Appendix: Strain and interaction energies of InPSb on InAs inferred from composition pulling

A.1 Model

A laterally uniform InPₓSb₁₋ₓ film grows coherently on a thick InAs (001) substrate at temperature T. It is modelled as a regular solution with interaction parameter W and molar volume V, both per mole of formula units. Its stress-free lattice parameter a matches the substrate at x₀, where h = d ln a/dx. To first order in x − x₀ the in-plane strain is ε = −h(x − x₀). Elasticity is linear, and V, W and the cubic elastic constants are independent of x.

The free surface fixes the normal strain at −2C₁₂ε/C₁₁. This leaves an in-plane stress σ = Mε, positive in tension, and an energy density Mε², with biaxial modulus M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁. Apart from terms linear in x, the molar free energy is

g = RT(x ln x + (1 − x) ln(1 − x)) + Wx(1 − x) + B(x − x₀)²,  B = VMh²,  (1)

where R is the gas constant. Strain therefore adds 2B(x − x₀) to the exchange potential dg/dx.

The film is taken to be in exchange equilibrium with a vapour whose ratio of phosphorus to antimony activities, per atom, is r. Then dg/dx = RT ln r + constant. With u = ln(r/r₁) for a fixed reference ratio r₁, L = ln(x/(1 − x)) and D = B − W,

u = L + 2Dx/(RT) + C,  (2)

where C is independent of x. Differentiation gives

S = dx/d ln r = x(1 − x)/(1 + 2(VMh² − W)x(1 − x)/(RT)).  (3)

The positive strain term in the denominator is the composition pulling. Since C is unknown, compositions alone determine D but cannot separate B from W. The stress supplies the second relation,

σ = k(x − x₀),  k = −Mh.  (4)

A.2 Data

The readings below are made for the exercise and refer to five coherent films at T = 750 K.

Film   u   x   σ (GPa)
1   -0.40   0.634   -0.50
2   -0.20   0.657   -0.25
3   0   0.686   -0.05
4   0.20   0.712   0.19
5   0.40   0.733   0.37

The reading errors are independent, with standard deviations s(x) = 0.002 and s(σ) = 0.02 GPa; u and T are taken as error-free. The model assumes V = 34 cm³/mol and h = −0.10, and the results are those of this model. The unknowns are M, W, x₀ and C.

A.3 Inversion

For any quantity f define [f] = Σuᵢfᵢ, summed over the films, and let ⟨f⟩ be its mean. Because Σuᵢ = 0, this weighted sum removes the constants from (2) and (4):

D = RT([u] − [L])/(2[x]),  k = [σ]/[x].  (5)

It follows that M = −k/h, B = −Vhk and W = B − D. Averaging (4) and (2) gives x₀ = ⟨x⟩ − ⟨σ⟩/k and C = −⟨L⟩ − 2D⟨x⟩/(RT).

The data yield [u] = 0.400, [L] = 0.2352, [x] = 0.0506 and [σ] = 0.436 GPa, hence k = 8.62 GPa and C = −3.01. Solving (2) with the inferred parameters reproduces the compositions with a root-mean-square deviation of 0.0016, below s(x).

A.4 Propagation of errors

Errors are carried to first order. With qᵢ = xᵢ(1 − xᵢ), a reading error δxᵢ changes Lᵢ by δxᵢ/qᵢ. Varying the numerators and denominators in (5) gives

δD = −Σuᵢ(RT/(2qᵢ) + D)δxᵢ/[x],
δB = −(B[δx] + Vh[δσ])/[x],  (6)

and δM/M = δB/B. The same composition errors enter both lines, so the subtraction must precede the squaring:

δW = (Σuᵢ(RT/(2qᵢ) − W)δxᵢ − Vh[δσ])/[x].  (7)

The factor RT/(2qᵢ) − W is half the curvature of the strain-free part of g. A composition error therefore drops out of W for a film on the spinodal of the strain-free alloy. Independent errors add in quadrature:

s(W)² = (s(x)² Σuᵢ²(RT/(2qᵢ) − W)² + V²h²s(σ)²[u])/[x]².  (8)

For the matching composition and the slope S₀ there, with q₀ = x₀(1 − x₀),

δx₀ = Σ(1/5 − (⟨x⟩ − x₀)uᵢ/[x])(δxᵢ − δσᵢ/k),
δS₀ = −S₀²(2δD/(RT) + (2x₀ − 1)δx₀/q₀²).  (9)

Collecting the coefficient of each reading in (6) and (9) and adding in quadrature gives the remaining standard deviations.

A.5 Results

x₀ = 0.6900 ± 0.0014
M = 86.2 ± 3.3 GPa
B = 29.3 ± 1.1 kJ/mol
D = 10.2 ± 0.6 kJ/mol
W = 19.1 ± 0.9 kJ/mol
S₀ = 0.126 ± 0.003

The stress readings contribute 0.85 kJ/mol to s(W) and the compositions 0.12 kJ/mol. Treating B and D as independent would overstate s(W), at 1.3 kJ/mol. An error in the assumed product Vh shifts B and W alike, by 0.29 kJ/mol per percent, and leaves D, x₀ and S₀ unchanged.

The inferred W exceeds RT/(2q₀) = 14.6 kJ/mol by more than four times s(W). Without strain, g would thus have negative curvature at x₀, and the uniform model alloy would be unstable there. With strain, D is positive and d²g/dx² = RT/(x(1 − x)) + 2D is positive throughout, so each activity ratio selects a single uniform composition. At lattice match that composition responds to ln r with 0.59 times the slope q₀ of an unstrained ideal solution.

The five readings follow the steeply rising curve of (2), whereas without strain u would fall with x at x₀, the mark of an unstable alloy. The figure plots u against x at T = 750 K for the inferred W = 19.1 kJ/mol and B = 29.3 kJ/mol, for the same W with B = 0, and for an unstrained ideal solution, with the constants chosen so that the curves meet at x₀. The coherent film has the steepest curve, so a given change in ln r moves its composition less than that of the ideal solution.

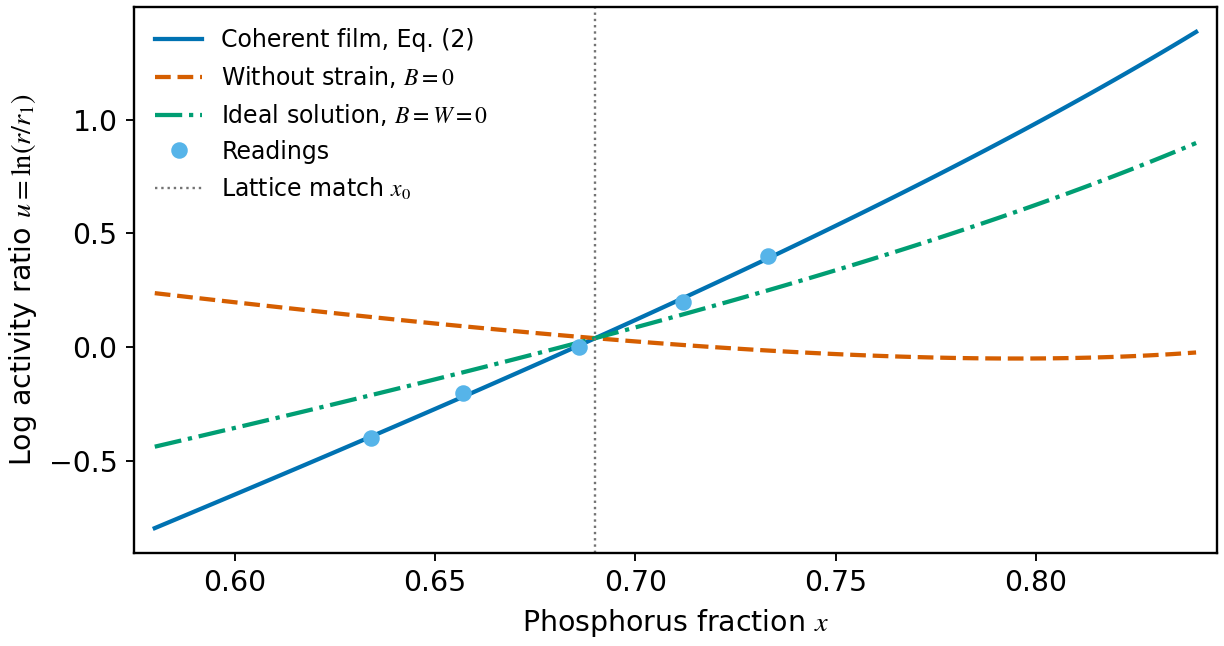

